# Electroneutrality as the singular limit of Poisson–Nernst–Planck

**Student:** If the charge density of a solution is set to zero, Poisson's equation leaves $\nabla^2\phi=0$. How can a junction between two neutral solutions then carry a curved potential?

**Lecturer:** By keeping apart two statements: that the charge is small compared with the ionic charge present, and that $\nabla^2\phi$ is zero. The first will follow from the equations below, the second will not.

The premises are these. The solution is dilute and ideal, at uniform temperature $T$, with solvent at rest and no reactions. Species $i$ has number density $c_i$, charge number $z_i$ and constant diffusion coefficient $D_i$. The permittivity $\varepsilon$ is constant, $e>0$ is the elementary charge, and $V_T=k_BT/e$. Then

$$\frac{\partial c_i}{\partial t}=\nabla\cdot\Big[D_i\Big(\nabla c_i+\frac{z_ic_i}{V_T}\nabla\phi\Big)\Big],\qquad -\varepsilon\nabla^2\phi=\rho=e\sum_i z_ic_i. \tag{1}$$

With molar concentrations, $e$ and $k_B$ are replaced by $F$ and $R$.

Multiply the first equation by $ez_i$ and sum. This gives charge conservation,

$$\frac{\partial\rho}{\partial t}=-\nabla\cdot\mathbf i,\qquad \mathbf i=-\kappa\nabla\phi-e\sum_i z_iD_i\nabla c_i,\qquad \kappa=\frac{e}{V_T}\sum_i z_i^2D_ic_i. \tag{2}$$

## Two rates in a uniform salt

**Student:** Equation (2) contains diffusion as well as conduction. Why should the charge decay at the rate $\kappa/\varepsilon$, and not at some diffusion rate?

**Lecturer:** Take a uniform 1:1 salt of density $c$ without a field, and add small disturbances $u_+$ and $u_-$ that vary along $x$. Products of small quantities are dropped. Define the Debye length by

$$\lambda^2=\frac{\varepsilon V_T}{2ec}. \tag{3}$$

Poisson's equation gives $c\,\phi''/V_T=-(u_+-u_-)/(2\lambda^2)$, so

$$\frac{\partial u_\pm}{\partial t}=D_\pm\Big[u_\pm''\mp\frac{u_+-u_-}{2\lambda^2}\Big].$$

Insert $u_\pm=A_\pm\cos(qx)\,e^{-st}$:

$$sA_+=D_+\Big[\Big(q^2+\frac1{2\lambda^2}\Big)A_+-\frac{A_-}{2\lambda^2}\Big],\qquad sA_-=D_-\Big[\Big(q^2+\frac1{2\lambda^2}\Big)A_--\frac{A_+}{2\lambda^2}\Big]. \tag{4}$$

A nonzero solution requires a vanishing determinant:

$$s^2-(D_++D_-)\Big(q^2+\frac1{2\lambda^2}\Big)s+D_+D_-q^2\Big(q^2+\frac1{\lambda^2}\Big)=0.$$

Now let $\lambda q\to0$ at fixed $q$. The sum of the roots grows as $1/\lambda^2$, and so does their product. Hence one root grows and the other stays finite:

$$s_{\rm fast}\simeq\frac{D_++D_-}{2\lambda^2},\qquad s_{\rm slow}\to\frac{2D_+D_-}{D_++D_-}\,q^2. \tag{5}$$

For this salt $\kappa=ec(D_++D_-)/V_T$. With (3), the fast root is $\kappa/\varepsilon$, so

$$\tau=\frac{\varepsilon}{\kappa}=\frac{\lambda^2}{\bar D},\qquad \bar D=\frac{D_++D_-}{2}.$$

**Student:** Then the slow mode should be the neutral one. Does it have a field?

**Lecturer:** Solve the first equation of (4) for the difference of the amplitudes and use the slow root:

$$A_+-A_-=2\lambda^2\Big(\frac{s_{\rm slow}}{D_+}-q^2\Big)A_+\simeq2\lambda^2q^2\,\frac{D_--D_+}{D_++D_-}\,A_+.$$

The charge vanishes as $\lambda^2$. Poisson's equation divides it by $\varepsilon$, which by (3) also scales as $\lambda^2$ at fixed $c$ and $V_T$. The quotient is finite, and for $D_+\neq D_-$ it is not zero. That answers your first objection for small disturbances.

## The outer expansion

**Student:** A junction is not a small disturbance. What replaces the sine waves?

**Lecturer:** Scaling. Let $L$ be the length over which the composition varies, $c_0$ a reference density and $D_0$ a reference diffusion coefficient. Write

$$\mathbf x=L\mathbf X,\quad t=\frac{L^2}{D_0}\,\mathcal T,\quad c_i=c_0C_i,\quad D_i=D_0d_i,\quad \phi=V_T\Phi,\quad \delta=\frac{\lambda^2}{L^2},$$

where $\lambda$ is (3) with $c=c_0$. Equations (1) become

$$\frac{\partial C_i}{\partial\mathcal T}=\nabla\cdot\big[d_i(\nabla C_i+z_iC_i\nabla\Phi)\big],\qquad -2\delta\nabla^2\Phi=\sum_i z_iC_i. \tag{6}$$

Look for solutions $C_i=C_i^{(0)}+\delta C_i^{(1)}+\dots$ and $\Phi=\Phi^{(0)}+\delta\Phi^{(1)}+\dots$ whose coefficients and derivatives stay of order one as $\delta\to0$. This premise defines the outer region. Poisson's equation at order one reads

$$\sum_i z_iC_i^{(0)}=0. \tag{7}$$

**Student:** You have just used up Poisson's equation. Nothing is left to determine $\Phi^{(0)}$.

**Lecturer:** The constraint (7) holds at all times of the outer region, so its time derivative is zero too. Multiply the transport equations at order one by $z_i$ and sum. The left side vanishes, and in the original units

$$\nabla\cdot(\kappa\nabla\phi)=-e\sum_i z_iD_i\nabla^2c_i. \tag{8}$$

This is $\nabla\cdot\mathbf i=0$. Charge conservation now fixes the potential.

**Student:** Fixes it uniquely?

**Lecturer:** Up to a constant, if the composition and the normal current on the boundary of a connected region are given and $\kappa>0$. Let $w$ be the difference of two solutions. Then $\nabla\cdot(\kappa\nabla w)=0$ with $\kappa\,\partial w/\partial n=0$ on the boundary. Multiply by $w$ and integrate by parts to get $\int\kappa|\nabla w|^2\,dV=0$, so $w$ is constant.

**Student:** And Poisson's equation?

**Lecturer:** It returns at the next order, $\sum_iz_iC_i^{(1)}=-2\nabla^2\Phi^{(0)}$. In the original units the leading charge density is

$$\rho=-\varepsilon\nabla^2\phi, \tag{9}$$

with $\phi$ taken from (8). The potential comes first and the charge is read off from it.

## A residual charge in closed form

**Student:** Show me a case where that charge can be written down.

**Lecturer:** Take a 1:1 salt in a steady state along $x$, with a cation current but no anion flux. To leading order both densities equal $c(x)$. Zero anion flux means

$$c'-\frac{c}{V_T}\phi'=0\quad\Rightarrow\quad\phi'=V_T\frac{c'}{c}.$$

The cation flux is then $-D_+(c'+c\phi'/V_T)=-2D_+c'$. In a steady state it is uniform, so $c''=0$. Equation (9) gives

$$\rho=-\varepsilon V_T\Big[\frac{c''}{c}-\Big(\frac{c'}{c}\Big)^2\Big]=\varepsilon V_T\Big(\frac{c'}{c}\Big)^2.$$

Replace $\varepsilon V_T$ by $2ec\lambda^2$, with $\lambda$ evaluated at the local density:

$$\frac{\rho}{ec}=2\lambda^2\Big(\frac{c'}{c}\Big)^2. \tag{10}$$

The charge is positive for either direction of the gradient, and it is of order $\delta$.

## The time layer

**Student:** Suppose I start with neutral solutions and no field at all. Equation (8) demands a field at once. Your expansion contradicts my initial condition.

**Lecturer:** It does, and that is what makes the limit singular. At $\delta=0$ the evolution equation for the charge has turned into a constraint, so the initial field can no longer be prescribed. A short time layer has to connect your start to the outer solution.

Measure time by $\theta=\mathcal T/\delta=D_0t/\lambda^2$. The first of equations (6) becomes

$$\frac{\partial C_i}{\partial\theta}=\delta\,\nabla\cdot\big[d_i(\nabla C_i+z_iC_i\nabla\Phi)\big].$$

With $\Phi$ of order one, the composition changes by an amount of order $\delta$ during a fixed interval of $\theta$. At leading order it keeps its initial profile. A charge of order $\delta$ is enough to change $\Phi$ by order one, so the potential does evolve.

In one dimension put $E=-\phi'$ and $\rho=\varepsilon E'$ into (2):

$$\frac{\partial}{\partial x}\Big(\varepsilon\frac{\partial E}{\partial t}+i\Big)=0.$$

The bracket is the total current density, and it does not depend on $x$. At open circuit it is zero:

$$\varepsilon\frac{\partial E}{\partial t}+\kappa E=e\sum_i z_iD_ic_i'. \tag{11}$$

With the composition frozen, $\kappa$ and the right side depend on $x$ alone. For $E=0$ at $t=0$ the solution is

$$E(x,t)=E_{\rm q}(x)\big[1-e^{-t/\tau(x)}\big],\qquad E_{\rm q}=\frac e\kappa\sum_i z_iD_ic_i',\qquad \tau(x)=\frac{\varepsilon}{\kappa(x)}. \tag{12}$$

For $t\gg\tau$ the field tends to $E_{\rm q}$, which is the field of zero ionic current and thus satisfies (8). The layer joins the outer solution, and $\varepsilon/\kappa$ is the relaxation time for any number of ion species.

## The HCl/KCl junction

**Student:** Now let HCl solution meet KCl solution of the same concentration.

**Lecturer:** Let the mixing fraction $s(x)$ rise smoothly from 0 on the HCl side at the left to 1 on the KCl side at the right. Take both salts as fully dissociated. Initially

$$c_{\rm H}=c_0(1-s),\qquad c_{\rm K}=c_0s,\qquad c_{\rm Cl}=c_0.$$

This start is neutral everywhere, and we take $E=0$. Define

$$m(s)=D_{\rm H}+D_{\rm Cl}-(D_{\rm H}-D_{\rm K})s,$$

with end values $m_{\rm H}=D_{\rm H}+D_{\rm Cl}$ and $m_{\rm K}=D_{\rm K}+D_{\rm Cl}$. Then $\kappa=ec_0m/V_T$, and (12) gives

$$E_{\rm q}=-V_T\frac{(D_{\rm H}-D_{\rm K})\,s'}{m},\qquad \tau=\frac{2\lambda^2}{m}.$$

The voltage of the KCl side against the HCl side is $U=-\int E\,dx$. Since $(D_{\rm H}-D_{\rm K})s'dx=-dm$, the integral over position becomes one over $m$:

$$U(t)=V_T\int_{m_{\rm K}}^{m_{\rm H}}\frac{1-e^{-mt/(2\lambda^2)}}{m}\,dm.$$

With $E_1(y)=\int_y^\infty e^{-v}\,dv/v$ and the end values $\tau_{\rm H}=2\lambda^2/m_{\rm H}$ and $\tau_{\rm K}=2\lambda^2/m_{\rm K}$,

$$U(t)=V_T\Big[\ln\frac{m_{\rm H}}{m_{\rm K}}-E_1\Big(\frac t{\tau_{\rm K}}\Big)+E_1\Big(\frac t{\tau_{\rm H}}\Big)\Big]. \tag{13}$$

**Student:** The profile $s(x)$ has dropped out. Surely a sharper junction charges faster?

**Lecturer:** Not at this order. A steeper profile has a stronger field over a shorter distance, and the change of variable shows that the two compensate. The width enters the charge. After relaxation $E_{\rm q}=V_Tm'/m$, so (9) gives

$$\frac{\rho}{ec_0}=2\lambda^2\frac{d^2\ln m}{dx^2}. \tag{14}$$

Stretching the profile by a factor of 2 divides this charge density by 4 at corresponding points.

## Numbers for the first nanoseconds

**Student:** Then put in numbers.

**Lecturer:** Take a model junction at 298 K with $c_0=$ 6 × 10¹⁹ cm$^{-3}$ and $s=\tfrac12[1+\tanh(x/L)]$, $L=$ 50 nm. The parameters of the model are assumed: relative permittivity 80, and diffusion coefficients $D_{\rm H}=$ 9, $D_{\rm K}=$ 2 and $D_{\rm Cl}=$ 2, all in nm$^2$/ns.

Equation (3) gives $\lambda=$ 0.973 nm, hence $\delta=$ 3.78 × 10⁻⁴. The relaxation times are $\tau_{\rm H}=$ 0.172 ns on the HCl side and $\tau_{\rm K}=$ 0.473 ns on the KCl side. Equation (13) yields:

| $t$ (ns) | $U$ (mV) | $U/U(\infty)$ |
|---|---|---|
| 0.1 | 7.86 | 0.302 |
| 0.5 | 21.2 | 0.817 |
| 2 | 25.9 | 0.997 |

The final value of the layer is $U(\infty)=V_T\ln(m_{\rm H}/m_{\rm K})=$ 26.0 mV, with the KCl side positive.

What shape does the potential take across the junction while this voltage builds up? The plot shows $-\int_{-\infty}^{x}E\,dx'$, with $E$ from (12), at the three times of the table, for fixed $c_0=$ 6 × 10¹⁹ cm$^{-3}$, $L=$ 50 nm and the diffusion coefficients above. Each profile is a curved step up towards the KCl side, and at 2 ns its upper end has almost reached $U(\infty)$.

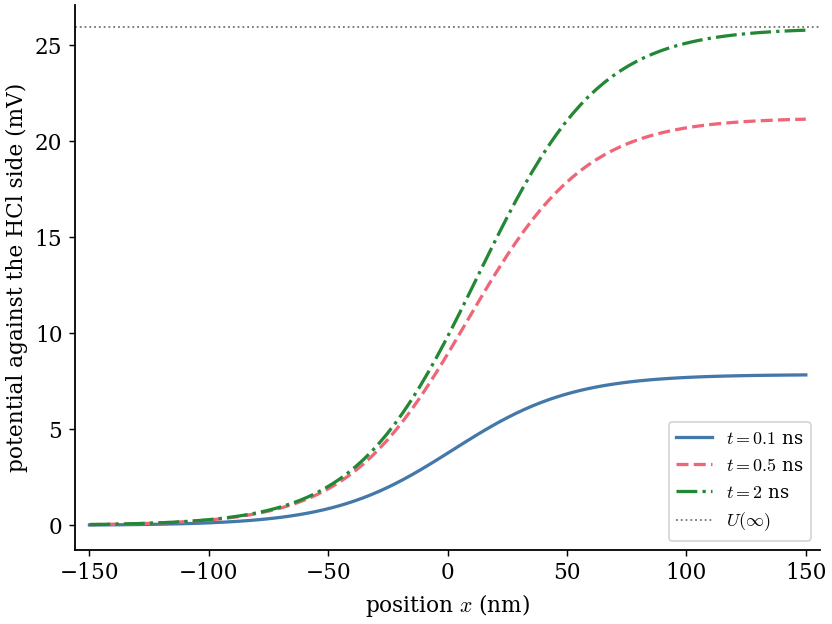

**Student:** Has the composition really stood still until the last row?

**Lecturer:** The measure of its change is $D_{\rm H}t/L^2$, which is 0.00720 at $t=$ 2 ns.

**Student:** And how much charge holds up this voltage?

**Lecturer:** At the midpoint $s''=0$, so (14) reduces to

$$\frac{\rho}{ec_0}=-2\delta\Big(\frac{m_{\rm H}-m_{\rm K}}{m_{\rm H}+m_{\rm K}}\Big)^2,$$

which is −1.65 × 10⁻⁴. Within 2 ns the model junction has built more than nine tenths of its voltage, while the relaxed charge at its midpoint is less than a thousandth of $ec_0$. Setting $\sum_iz_ic_i=0$ in the composition and keeping $\nabla^2\phi\neq0$ in the potential are thus two parts of the same leading-order solution.